ZASSENHAUS PRODUCT FORMULA

1. Premises and statement

Let X and Y be operators on a finite-dimensional Hilbert space, independent of the real parameter t. Products act on kets from right to left, and 1 also denotes the identity. The commutator is [A,B] = AB − BA, and ad(A) is the map B → [A,B]. The norm ‖A‖ is the largest length of A|ψ⟩ over unit kets |ψ⟩. In finite dimension every exponential series below converges for all t and may be differentiated term by term.

A commutator of degree d is an expression built by brackets from d letters, each of them X or Y. We name three:

    K = [X,Y],   L = [X,[X,Y]],   M = [Y,[X,Y]].

Write U(t) = exp(t(X+Y)) and define the partial products

    P₁ = exp(tX) exp(tY),   Pₙ = Pₙ₋₁ exp(tⁿCₙ) for n ≥ 2.   (1)

We show that there is a unique sequence of t-independent operators C₂, C₃, … such that U = Pₙ + O(tⁿ⁺¹) for each fixed n as t → 0, and we compute C₂, C₃ and C₄.

2. Conjugation by an exponential

For operators A and B put B(s) = exp(−sA) B exp(sA). The product rule gives dB/ds = −[A,B(s)], with B(0) = B. This linear equation with constant coefficients has the unique solution

    exp(−sA) B exp(sA) = exp(−s ad(A)) B
                       = B − s[A,B] + (s²/2)[A,[A,B]] − …   (2)

3. The remainder and its generator

Define the remainder Rₙ by U = PₙRₙ, so that Rₙ(0) = 1. With a prime for d/dt, define its generator Gₙ = Rₙ′Rₙ⁻¹, so that

    Rₙ′ = GₙRₙ.   (3)

The first remainder is R₁ = exp(−tY) exp(−tX) U. Differentiating its three factors in turn and multiplying by R₁⁻¹ from the right gives

    G₁ = −Y + exp(−tY) (−X + exp(−tX)(X+Y) exp(tX)) exp(tY).

The two terms X cancel, because X commutes with exp(tX). The leading −Y can be moved inside the outer conjugation, because Y commutes with exp(tY). By (2),

    G₁ = exp(−t ad(Y)) (exp(−t ad(X)) Y − Y).   (4)

The inner bracket equals −tK + (t²/2)L − (t³/6)[X,L] + O(t⁴). Applying 1 − t ad(Y) + (t²/2) ad(Y)² − … to it and collecting powers of t gives

    G₁ = t g₁ + t²g₂ + t³g₃ + O(t⁴),   (5)

    g₁ = −K,
    g₂ = L/2 + M,
    g₃ = −[X,L]/6 − [Y,L]/2 − [Y,M]/2.

4. Removing one order at a time

By (1), Rₙ = exp(−tⁿCₙ)Rₙ₋₁. Differentiation gives

    Gₙ = −n tⁿ⁻¹Cₙ + exp(−tⁿCₙ) Gₙ₋₁ exp(tⁿCₙ).

Since Cₙ commutes with its own exponential, this is

    Gₙ = exp(−tⁿ ad(Cₙ)) (Gₙ₋₁ − n tⁿ⁻¹Cₙ).   (6)

Suppose that Gₙ₋₁ = O(tⁿ⁻¹), which (5) establishes for n = 2. Choose

    Cₙ = (1/n) × (coefficient of tⁿ⁻¹ in Gₙ₋₁).   (7)

The lowest term in the bracket of (6) then cancels and Gₙ = O(tⁿ), so the induction continues to every n. By (7) at the next order, Gₙ = (n+1)tⁿCₙ₊₁ + O(tⁿ⁺¹). Integrating (3) from 0 gives Rₙ = 1 + tⁿ⁺¹Cₙ₊₁ + O(tⁿ⁺²). As Pₙ = 1 + O(t),

    U − Pₙ = Pₙ(Rₙ − 1) = tⁿ⁺¹Cₙ₊₁ + O(tⁿ⁺²).   (8)

This proves existence. Replacing Cₙ by Cₙ + D, with the earlier factors fixed, would leave a term −tⁿD in U − Pₙ. Hence D must vanish, and the sequence is unique.

In (4), the coefficient of tᵏ is a real linear combination of commutators of degree k+1. The recursion (6) preserves this property, since each ad(Cₙ) adds n letters together with n powers of t. Therefore Cₙ is a real linear combination of commutators of degree n.

5. The first factors

Equations (5) and (7) give C₂ = g₁/2. For n = 2 the bracket in (6) starts at t², and the exponential in front changes it first at order t⁴. Thus G₂ = t²g₂ + t³g₃ + O(t⁴), and C₃ = g₂/3. The same step for n = 3 gives G₃ = t³g₃ + O(t⁴), and C₄ = g₃/4. Written out,

    C₂ = −K/2,
    C₃ = (2M + L)/6,
    C₄ = −([X,L] + 3[Y,L] + 3[Y,M])/24.   (9)

Inserting these in (1) gives the Zassenhaus formula:

    exp(t(X+Y)) = exp(tX) exp(tY) exp(−t²[X,Y]/2)
                  × exp(t³(2[Y,[X,Y]] + [X,[X,Y]])/6)
                  × exp(t⁴C₄) …   (10)

The dots are meant in the sense of (8), as a statement about each finite partial product for t → 0.

6. An error bound at finite time

Add the premises that X and Y are anti-Hermitian and t ≥ 0. This covers a time-independent Hamiltonian H = H₁ + H₂ with Hermitian parts, through X = −iH₁/ħ and Y = −iH₂/ħ. The commutator of two anti-Hermitian operators is anti-Hermitian, so every Cₙ is anti-Hermitian and every Pₙ and Rₙ is unitary. Unitary factors preserve the norm, so (3) gives

    εₙ = ‖U − Pₙ‖ = ‖Rₙ − 1‖ ≤ ∫₀ᵗ ‖Gₙ(s)‖ ds.   (11)

For anti-Hermitian A, the k-th derivative of (2) with respect to s has the constant norm ‖ad(A)ᵏB‖. By Taylor's theorem with integral remainder, dropping the terms of order sᵏ and higher in (2) makes an error of norm at most sᵏ‖ad(A)ᵏB‖/k!.

Apply this three times in (4): to the inner bracket with k = 3, to the conjugation of −tK with k = 2, and to the conjugation of t²L/2 with k = 1. The triangle inequality gives

    ‖G₁ − t g₁ − t²g₂‖ ≤ b t³,
    b = ‖[X,L]‖/6 + ‖[Y,M]‖/2 + ‖[Y,L]‖/2.

By (6), G₃ has the same norm as

    G₂ − t²g₂ = exp(−t² ad(C₂)) (G₁ − t g₁ − t²g₂)
                + t² (exp(−t² ad(C₂)) g₂ − g₂).

The first term has norm at most bt³. The Taylor estimate with k = 1 and s = t² bounds the second by t⁴‖[C₂,g₂]‖ = 3t⁴‖[C₂,C₃]‖. Integration in (11) yields

    ε₃ ≤ b t⁴/4 + (3/5) t⁵ ‖[C₂,C₃]‖.   (12)

7. Termination for nilpotent algebras

Return to the premises of section 1, and suppose that all commutators of degree greater than r vanish, so that X and Y generate a nilpotent Lie algebra. The power series of Gᵣ starts at order tʳ or later, so each of its coefficients has degree at least r+1 and vanishes. Then (3) gives Rᵣ = 1, and U = Pᵣ for every t.

A particle of mass m under a constant force F has H = p²/(2m) − Fx, with [x,p] = iħ. Taking X = −ip²/(2mħ) and Y = iFx/ħ, and using [p²,x] = −2iħp, we find

    K = −iFp/(mħ),   L = 0,   M = iF²/(mħ).

Both L and M commute with X and Y, so by the Jacobi identity all commutators of degree greater than 3 vanish. Formula (10) becomes

    exp(−iHt/ħ) = exp(−itp²/(2mħ)) exp(iFtx/ħ)
                  × exp(iFt²p/(2mħ)) exp(iF²t³/(3mħ)).   (13)

Since x and p do not act on a finite-dimensional space, we verify (13) directly. In the momentum representation x = iħ∂/∂p, so exp(iFtx/ħ) replaces p by p − Ft in the function on its right. Acting on a smooth, rapidly decreasing φ(p), the product gives

    ψ(p,t) = exp(iθ) φ(p − Ft),
    θ = −(p²t − Fpt² + F²t³/3)/(2mħ).

The operator ∂/∂t + F∂/∂p annihilates φ(p − Ft) and turns θ into −p²/(2mħ). Hence

    iħ(∂/∂t + F∂/∂p)ψ = (p²/(2m))ψ,

which is the Schrödinger equation for H, with ψ(p,0) = φ(p). Along each line p − Ft = constant it is a linear ordinary differential equation with a unique solution, so (13) holds for every t.

8. Spin-1/2 with detuning and drive

Take a model electron spin in a semiconductor quantum dot, defined in the frame rotating with the drive by

    H = (ħ/2)(Δσz + Ωσx).

The detuning Δ and the drive strength Ω are constant positive angular frequencies. The σj are the Pauli matrices, and |↑⟩ and |↓⟩ are the eigenkets of σz with eigenvalues +1 and −1.

Put uj = −iσj/2. The Pauli algebra gives [ux,uy] = uz and its cyclic permutations. For a real vector v it also gives (v·σ)² = |v|², so ‖v·u‖ = |v|/2 and the exponential series sums to

    exp(v·u) = cos(|v|/2) − i sin(|v|/2) (v·σ)/|v|.   (14)

This is a spin rotation by the angle |v| about v. With X = Δuz and Y = Ωux, the commutators are

    K = ΔΩ uy,   L = −Δ²Ω ux,   M = ΔΩ² uz,
    [X,L] = −Δ³Ω uy,   [Y,L] = 0,   [Y,M] = −ΔΩ³ uy.

In terms of the angles a = Δt and w = Ωt, equation (9) gives

    t²C₂ = −(aw/2) uy,
    t³C₃ = (aw/6)(2w uz − a ux),
    t⁴C₄ = (aw/24)(a² + 3w²) uy.

The propagator factorised to third order is therefore

    P₃ = exp(a uz) exp(w ux) exp(−(aw/2) uy)
         × exp((aw/6)(2w uz − a ux)).   (15)

The third factor rotates by β₂ = aw/2 about the negative y axis. The fourth rotates by β₃ = (aw/6)√(a² + 4w²) about the direction (−a, 0, 2w).

Since t⁵[C₂,C₃] = −(a²w²/12)(2w ux + a uz), the bound (12) reads

    ε₃ ≤ aw(a² + 3w²)/48 + a²w²√(a² + 4w²)/40.   (16)

Its first term equals ‖t⁴C₄‖, so by (8) the ratio of ε₃ to the bound tends to 1 as t → 0.

The unfactorised propagator U follows from (14) with v = (w, 0, a). Its spin-flip probability is

    W = |⟨↓|U|↑⟩|² = (w²/(a² + w²)) sin²(√(a² + w²)/2),

and the partial products give Wₙ = |⟨↓|Pₙ|↑⟩|². Matrices of the form q₀ − iq·σ with real q₀ and q keep that form under products and differences. For D = U − Pₙ it follows that D†D is a multiple of the identity, so εₙ = √(tr(D†D)/2).

9. Numerical illustration

Assume the model parameters Δ/2π = 1 MHz and Ω/2π = 2 MHz, and take a pulse of length t = 50 ns. The four rotation angles in (15) are a = 0.314 rad, w = 0.628 rad, β₂ = 0.0987 rad and β₃ = 0.0426 rad. The unfactorised propagator gives W = 0.09470. Multiplying the matrices (14) gives:

    n    error εₙ    leading term ‖tⁿ⁺¹Cₙ₊₁‖    Wₙ
    1    0.0487    0.0493    0.09549
    2    0.0210    0.0213    0.09746
    3    0.00530    0.00528    0.09445

Each added factor lowers the operator error, and each error lies within 3 percent of the leading term from (8). The flip probability, which depends on a single matrix element, does not improve at each step: W₂ lies farther from W than W₁ does, while W₃ is the closest of the three.

The third-order error ε₃ = 0.00530 lies below the bound 0.00654 from (16). Halving the pulse length reduces it to 3.30 × 10⁻⁴, a factor of 16.1, close to the factor 2⁴ of the leading term t⁴C₄.

The pulse length t is varied in the figure, which shows ε₁, ε₂, ε₃ and the bound (16) on logarithmic axes at fixed Δ/2π = 1 MHz and Ω/2π = 2 MHz. For short pulses the errors follow straight lines of slopes 2, 3 and 4, as (8) predicts, and the bound merges with ε₃. For the longest pulses, where the angles a and w are no longer small, all three errors are of order one and the bound lies well above ε₃.

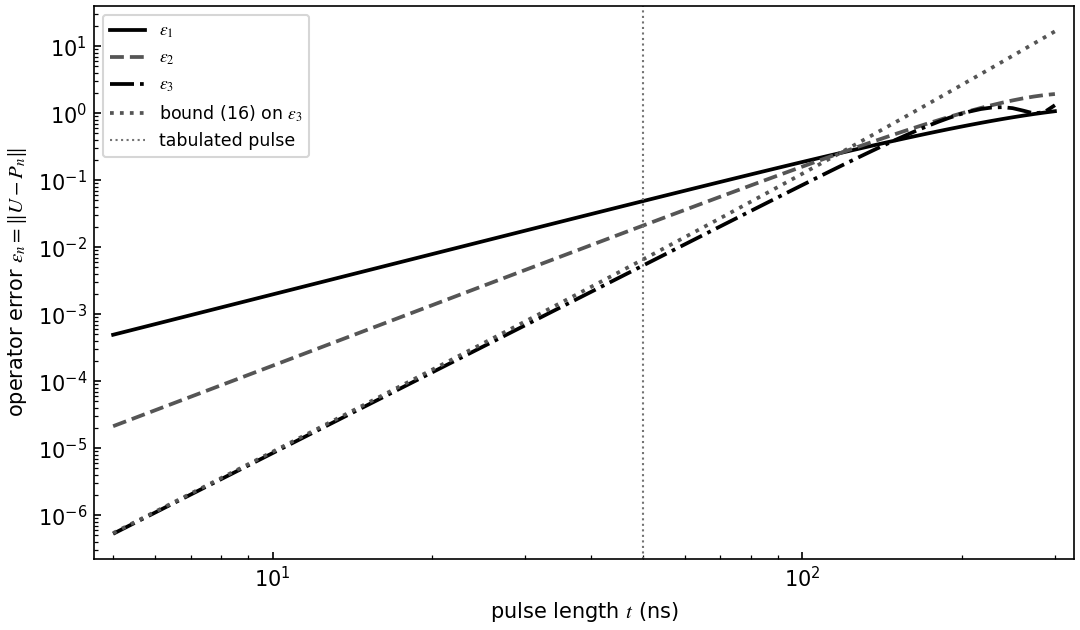

